# Thermal pattern growth near the zero-expansion temperature of mask glass

## The statement

A plate of glass has the linear expansion coefficient

$$\alpha(T)=s\,(T-T_z),\tag{1}$$

with a constant slope $s$ and a zero-expansion temperature $T_z$. When the unloaded plate is brought uniformly from $T_1$ to $T_2$, a length $L$ in it changes, to first order in the strain, by

$$\delta L=\frac{sL}{2}\left[(T_2-T_z)^2-(T_1-T_z)^2\right].\tag{2}$$

The change vanishes when $T_z$ is the midpoint of $T_1$ and $T_2$.

**On the symbols.** Temperatures are absolute, and $s$ has the unit $\mathrm{K}^{-2}$. We take $s>0$, so that the glass contracts on heating below $T_z$ and expands above it. The temperature step is $\Delta=T_2-T_1$ and the midpoint is $T_m=(T_1+T_2)/2$. A positive $\delta L$ means growth, and tensile stress is positive.

**On "a length".** The mask pattern is treated as a set of marks fixed in the surface of the glass. The coatings that carry the marks are taken to follow the glass and to exert no force on it. The distance between two marks is $\ell(T)$, with $L=\ell(T_1)$ and $\delta L=\ell(T_2)-L$.

**On "expansion coefficient".** The rate $d\ell/dT$ can be divided by the present length or by the starting length:

$$\alpha_{\log}=\frac{1}{\ell}\frac{d\ell}{dT},\qquad \alpha_{\mathrm{ref}}=\frac{1}{L}\frac{d\ell}{dT}.\tag{3}$$

The two differ by the factor $\ell/L$ and therefore vanish at the same temperature. The first derivation assigns the law (1) to $\alpha_{\log}$. The second measures strain from the state at $T_1$ and assigns it to $\alpha_{\mathrm{ref}}$.

## First route: integrating the rate of expansion

**On the starting equation.** Suppose that the plate is free of stress and has one temperature throughout, and that in this condition the distance between the marks is a function of that temperature alone. The first definition in (3) and the law (1) then form a differential equation for the length:

$$\frac{d\ln\ell}{dT}=s\,(T-T_z),\qquad \ell(T_1)=L.\tag{4}$$

Its right side does not contain $\ell$, so it is solved by one integration.

**On the factor one half.** Substitute $\tau=T-T_z$, which runs from $T_1-T_z$ to $T_2-T_z$. Then

$$\ln\frac{\ell(T_2)}{L}=s\int_{T_1-T_z}^{T_2-T_z}\tau\,d\tau=\frac{s}{2}\left[(T_2-T_z)^2-(T_1-T_z)^2\right]\equiv\varphi.\tag{5}$$

The number $\varphi$ is the logarithmic strain. The factor one half comes from the antiderivative $\tau^2/2$. The second square comes from the lower limit and makes the strain zero in the starting state, wherever $T_z$ lies.

**On the absence of time.** Let the temperature follow a smooth history $T(t)$ from $T_1$ to $T_2$, within the range where (1) holds. By the chain rule,

$$\frac{d\ln\ell}{dt}=s\,(T-T_z)\frac{dT}{dt}=\frac{d}{dt}\left[\frac{s}{2}(T-T_z)^2\right].$$

The right side is a total derivative, and its integral depends on the end points alone. A slow rise, a fast rise and a rise that overshoots and returns all give the same $\varphi$, provided that the plate stays uniform and free of stress.

**On the step from the logarithm to the length.** Exponentiating (5) gives

$$\delta L=L\,(\exp\varphi-1).\tag{6}$$

Taylor's theorem with the Lagrange remainder states that $\exp\varphi=1+\varphi+\tfrac12\varphi^2\exp\xi$ for some $\xi$ between zero and $\varphi$. Hence

$$0\le\delta L-L\varphi\le\tfrac12L\varphi^2\exp|\varphi|.\tag{7}$$

The first-order term $L\varphi$ is the result (2), and (7) bounds what has been dropped. If (1) is assigned to $\alpha_{\mathrm{ref}}$, the equation to integrate is $d\ell/dT=Ls(T-T_z)$, and the same integral gives (2) with no remainder.

**On the midpoint.** The bracket in (5) is a difference of squares and factors as $(T_2-T_1)(T_1+T_2-2T_z)$. Therefore

$$\varphi=s\,\Delta\,(T_m-T_z)=\alpha(T_m)\,\Delta.\tag{8}$$

For $\Delta\ne0$ this is zero if and only if $T_z=T_m$. Since $\exp\varphi=1$ requires $\varphi=0$, the full expression (6) has the same zero, and the midpoint rule does not depend on the linearisation. With $T_z=T_m$ and $\Delta>0$, the lower half of the interval contributes $-s\Delta^2/8$ to the integral and the upper half contributes $+s\Delta^2/8$. The final length is restored by a contraction followed by an equal expansion.

**On which coefficient to multiply by the step.** Equation (8) shows that the product $\alpha L\Delta$ reproduces (2) when $\alpha$ is evaluated at the midpoint. Evaluating it at $T_1$ gives a result that is too small by $sL\Delta^2/2$. In particular, a glass with $T_z=T_1$ has no expansion coefficient in its starting state and still grows by $sL\Delta^2/2$. This growth quadruples when the step is doubled, and it has the same sign for heating and for cooling.

## Second route: minimising the free energy

**On the variables.** This route starts from the whole plate as an elastic body and assumes neither its shape after heating nor its state of stress. The plate is connected, homogeneous and isotropic, and it is free of stress at $T_1$. A material point at position $\mathbf r$ in that state is displaced by $\mathbf u(\mathbf r)$. For small displacement gradients the strain, its trace and its traceless part are

$$\varepsilon_{ij}=\frac12\left(\frac{\partial u_i}{\partial r_j}+\frac{\partial u_j}{\partial r_i}\right),\qquad v=\varepsilon_{kk},\qquad d_{ij}=\varepsilon_{ij}-\frac{v}{3}\,\delta_{ij}.$$

Repeated indices are summed, and $\delta_{ij}$ is the Kronecker symbol. The trace $v$ measures the change of volume, and $d_{ij}$ measures the change of shape.

**On the form of the free energy.** In an isotropic solid the Helmholtz free energy is unchanged when the strain tensor is rotated. Up to second order in the strain, the invariants available are $v$, $v^2$ and $d_{ij}d_{ij}$. The free energy per unit reference volume is thus

$$f=f_0(T)-3B\,g(T)\,v+\frac{B}{2}v^2+G\,d_{ij}d_{ij}.\tag{9}$$

The bulk modulus $B$ and the shear modulus $G$ are taken to be positive and may depend on temperature. Writing the coefficient of the linear term as $-3Bg$ defines the function $g(T)$. The stress is the derivative of $f$ with respect to the strain:

$$\sigma_{ij}=B\,(v-3g)\,\delta_{ij}+2G\,d_{ij}.\tag{10}$$

The unstrained state at $T_1$ carries no stress, so $g(T_1)=0$. As the constitutive premise of this route, $g$ is a polynomial of second degree:

$$g(T)=a\,\theta+b\,\theta^2,\qquad \theta=T-T_1.\tag{11}$$

The constants $a$ and $b$ are left open until the equilibrium state has been found.

**On finding the minimum.** At a fixed uniform temperature and with no applied forces, the equilibrium displacement minimises the volume integral of $f$. Completing the square in (9) gives

$$f=f_0-\frac92Bg^2+\frac{B}{2}(v-3g)^2+G\,d_{ij}d_{ij}.\tag{12}$$

The first two terms do not depend on the displacement, and the last two cannot be negative. No displacement can therefore do better than one that has $v=3g$ and $d_{ij}=0$ at every point, that is, $\varepsilon_{ij}=g\,\delta_{ij}$.

**On whether that strain can be realised.** A strain field must derive from a displacement. Because the temperature is uniform, $g$ has the same value everywhere, and

$$\mathbf u(\mathbf r)=g(T)\,\mathbf r\tag{13}$$

has the required strain. It attains the lower bound of (12) and is a minimiser. Any other minimiser has the same strain and differs from (13) by a small rigid translation and rotation, which change no distance to first order. Inserting the strain in (10) gives $\sigma_{ij}=0$ throughout, so the surfaces are free of traction as required. The absence of stress is here a result.

**On what happens to the pattern.** Under (13) the vector joining any two marks is multiplied by $1+g$. Thus

$$\ell(T)=L\,[1+g(T)]\tag{14}$$

for every position and direction of the pair. The pattern is magnified with its angles unchanged. The dimensions of the plate do not appear in (14), and the moduli enter through $g$ alone.

**On fixing the two constants.** Equations (3), (11) and (14) give $\alpha_{\mathrm{ref}}=a+2b\theta$. The law (1), written in the same variable, is $s(T_1-T_z)+s\theta$. Two polynomials that agree on an interval have equal coefficients, so

$$a=s\,(T_1-T_z),\qquad b=\frac{s}{2}.$$

Adding and subtracting $\tfrac12s(T_1-T_z)^2$ in (11) completes the square of $\theta+T_1-T_z=T-T_z$:

$$g(T)=\frac{s}{2}\left[(T-T_z)^2-(T_1-T_z)^2\right].\tag{15}$$

By (14), $\delta L=L\,g(T_2)$, which is (2). No step has used the solution of the first route.

**On the midpoint as a symmetry.** Equation (15) satisfies $g(T_z+\tau)=g(T_z-\tau)$. Two temperatures at equal distances on either side of $T_z$ have the same minimising displacement (13), even if their moduli differ. A parabola takes a given value at most twice, so the one temperature other than $T_1$ that restores the starting pattern is $T_2=2T_z-T_1$. This is the midpoint rule.

**On the thermal meaning of the zero.** The entropy per unit reference volume is $\eta=-\partial f/\partial T$ at fixed strain. With primes for temperature derivatives, (9) gives $\partial\eta/\partial v=3B'g+3Bg'-B'v$. At the equilibrium value $v=3g$ the terms in $B'$ cancel, and

$$\left(\frac{\partial\eta}{\partial v}\right)_T=3Bg'=3Bs\,(T-T_z).$$

A small reversible isothermal dilatation $dv$ of the unloaded glass therefore absorbs the heat $3BTs(T-T_z)\,dv$ per unit volume. At $T_z$ this heat vanishes together with the expansion coefficient.

## What each route assumes

**On the shared premises.** Both routes take the plate to have a uniform temperature, the same $s$ and $T_z$ everywhere, and no load from its support or its coatings. Both take its state to be reversible, with no dependence on earlier temperatures. They differ as follows.

| Item | First route | Second route |
|---|---|---|
| Governing principle | Length is a function of temperature | Free energy is least in equilibrium |
| Material law | $\alpha_{\log}$ linear in $T$ | $g$ quadratic in $T$ |
| Directions | The one along the two marks | All, through isotropy |
| Size of the strain | Unrestricted in (6) | Small from the start |
| Elastic moduli | Not used | $B>0$ and $G>0$ |
| Zero stress | Premise | Result of having no load |
| Outcome | One distance | The whole displacement field |

**On the two material laws.** The polynomial (11) restricts the glass no further than the law (1) for $\alpha_{\mathrm{ref}}$ does. Any other differentiable function with the slope (1) and the value zero at $T_1$ would differ from (15) by a function of zero derivative and zero starting value, which is zero by the mean value theorem. The two routes thus differ through the choice of definition in (3), and (7) bounds the difference between their lengths.

**On linearity, in the first route.** The cancellation at the midpoint uses the fact that (1) is odd about $T_z$, and it holds for any coefficient with that symmetry. If an even term $q(T-T_z)^2$ is added to (1), the choice $T_z=T_m$ leaves the logarithmic strain

$$\varphi=q\int_{-\Delta/2}^{\Delta/2}\tau^2\,d\tau=\frac{q\,\Delta^3}{12}.$$

**On freedom from load, in the second route.** Let the plate be held so that both in-plane normal strains vanish, while its faces, normal to axis 3, stay free. The condition $\sigma_{33}=0$ in (10) reads $B(\varepsilon_{33}-3g)+\tfrac43G\varepsilon_{33}=0$. It gives

$$\varepsilon_{33}=\frac{9Bg}{3B+4G},\qquad \sigma_{11}=\sigma_{22}=-\frac{18BG}{3B+4G}\,g.$$

The growth of the pattern is replaced by an in-plane stress, which is compressive for $g>0$. This stress is proportional to $g(T_2)$ and vanishes under the same midpoint condition.

**On uniformity, in the second route.** Let the final temperature vary with position in an unloaded plate whose moduli are constant. Mechanical equilibrium, $\partial\sigma_{ik}/\partial r_k=0$, makes $\sigma_{ij}$ equal to the divergence $\partial(r_j\sigma_{ik})/\partial r_k$. By the divergence theorem its volume integral is a surface integral of the traction, which is zero. Averaging (10) over the volume then gives $\langle\varepsilon_{ij}\rangle=\langle g\rangle\delta_{ij}$, and (15) gives

$$\langle g\rangle=g(\langle T\rangle)+\frac{s}{2}\left\langle(T-\langle T\rangle)^2\right\rangle.$$

When the mean temperature obeys the midpoint rule, the volume-averaged strain is still $s/2$ times the variance of the temperature. For a linear profile through the thickness with a total difference $D$, the variance is $D^2/12$ and this strain is $sD^2/24$.

## The result across a field of 104 mm

**On the model.** Take a field of width $L$ = 104 mm on a plate that starts at $T_1$ = 295 K. The slope is assumed to be $s$ = 1.5 × 10⁻⁹ K⁻². The plate is taken to be isothermal, unloaded and opaque. It receives an assumed mean EUV flux $I$ = 500 W/m² over its face and loses heat to a sink at $T_1$ through an assumed conductance per unit area $h$ = 50 W/(m² K). The dark mask has an assumed mean reflectivity $\rho$ = 0.05. All the values below belong to this model.

**On the temperature step.** With a constant heat capacity $C$ per unit area, the energy balance is

$$C\,\frac{dT}{dt}=(1-\rho)I-h\,(T-T_1).$$

Its solution is $T-T_1=\Delta\,[1-\exp(-ht/C)]$, with $\Delta=(1-\rho)I/h$. The temperature rises monotonically by $\Delta$ = 9.50 K towards $T_2$ = 304.50 K. Lowering the reflectivity raises the step, and with it the value of $T_z$ that cancels the growth.

**On a glass with its zero at the starting temperature.** For $T_z=T_1$ the field grows by

$$\Lambda=\tfrac12sL\Delta^2,$$

which is 7.04 nm. The strain is 6.77 × 10⁻⁸, and the bound (7) on the dropped term is 2.4 × 10⁻⁷ nm. With the centre of the field held in place, (13) moves each edge outwards by half the growth, 3.52 nm. At an assumed image reduction of 4 to one, the edge of the image moves by 0.880 nm.

**On the lengths passed through during warm-up.** Put $y=(T-T_1)/\Delta$ and $z=(T_z-T_1)/\Delta$. Applied to the intermediate temperature $T$, equation (2) becomes

$$\delta L(y)=\Lambda\,(y^2-2zy),\qquad 0\le y\le1.\tag{16}$$

The final value is $\Lambda(1-2z)$. For $0\le z\le1$ the least value is $-\Lambda z^2$, reached at $y=z$. The midpoint choice $z=\tfrac12$ thus restores the final width, but on the way the field is short by as much as $\Lambda/4$.

**On the smallest error over the whole warm-up.** For $0\le z\le1$ the largest magnitude of (16) is $\Lambda$ times the greater of $z^2$ and $1-2z$, because $z^2\ge2z-1$. The first of these rises with $z$ and the second falls, so the greater is least where they are equal:

$$z=\sqrt2-1,\qquad \max_y|\delta L|=(3-2\sqrt2)\,\Lambda.$$

Outside this range of $z$ the final value alone exceeds $\Lambda$ in magnitude. The minimum found is therefore the least over all $T_z$, and it is 0.686 times the largest excursion for the midpoint choice.

How far does the field stray from its starting width on the way to $T_2$? The plot follows (16) through the warm-up for four values of $z$, with $\Delta$ = 9.50 K and $\Lambda$ = 7.04 nm held fixed. The midpoint curve returns to zero only after a dip to −1.76 nm, whereas the curve for $z=\sqrt2-1$ stays between the horizontal lines at ±1.21 nm, touching the lower one at its minimum and the upper one at the end.

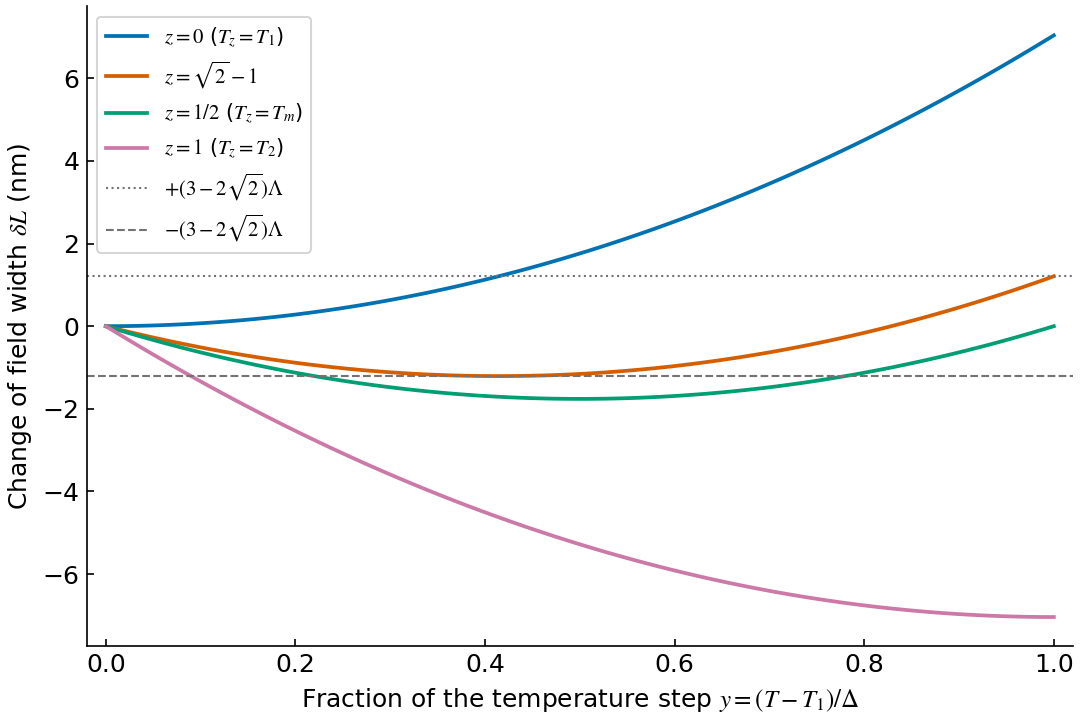

| $z$ | $T_z$ (K) | Final $\delta L$ (nm) | Least $\delta L$ (nm) |
|---|---|---|---|
| $0$ | 295.00 | 7.04 | 0 |
| $\sqrt2-1$ | 298.94 | 1.21 | −1.21 |
| $1/2$ | 299.75 | 0 | −1.76 |
| $1$ | 304.50 | −7.04 | −7.04 |

**On missing the midpoint.** By (8), the final growth is linear in $T_z$, with $\partial(\delta L)/\partial T_z=-sL\Delta$. Each kelvin by which $T_z$ lies above the midpoint shortens the heated field by 1.48 nm. Keeping the final width within an assumed allowance of 1 nm requires $T_z$ to lie within 0.675 K of $T_m$.

**On changing the mask.** Let the glass be matched to the dark mask, $T_z=T_1+\Delta/2$, and let it carry a brighter pattern with an assumed mean reflectivity of 0.4. The step falls to $\Delta_b$ = 6 K, and (8) gives

$$\delta L=\tfrac12sL\,\Delta_b\,(\Delta_b-\Delta).$$

This is negative for $0<\Delta_b<\Delta$ and here equals −1.64 nm. The glass that returns the dark field to its starting width leaves the brighter field contracted in the steady state.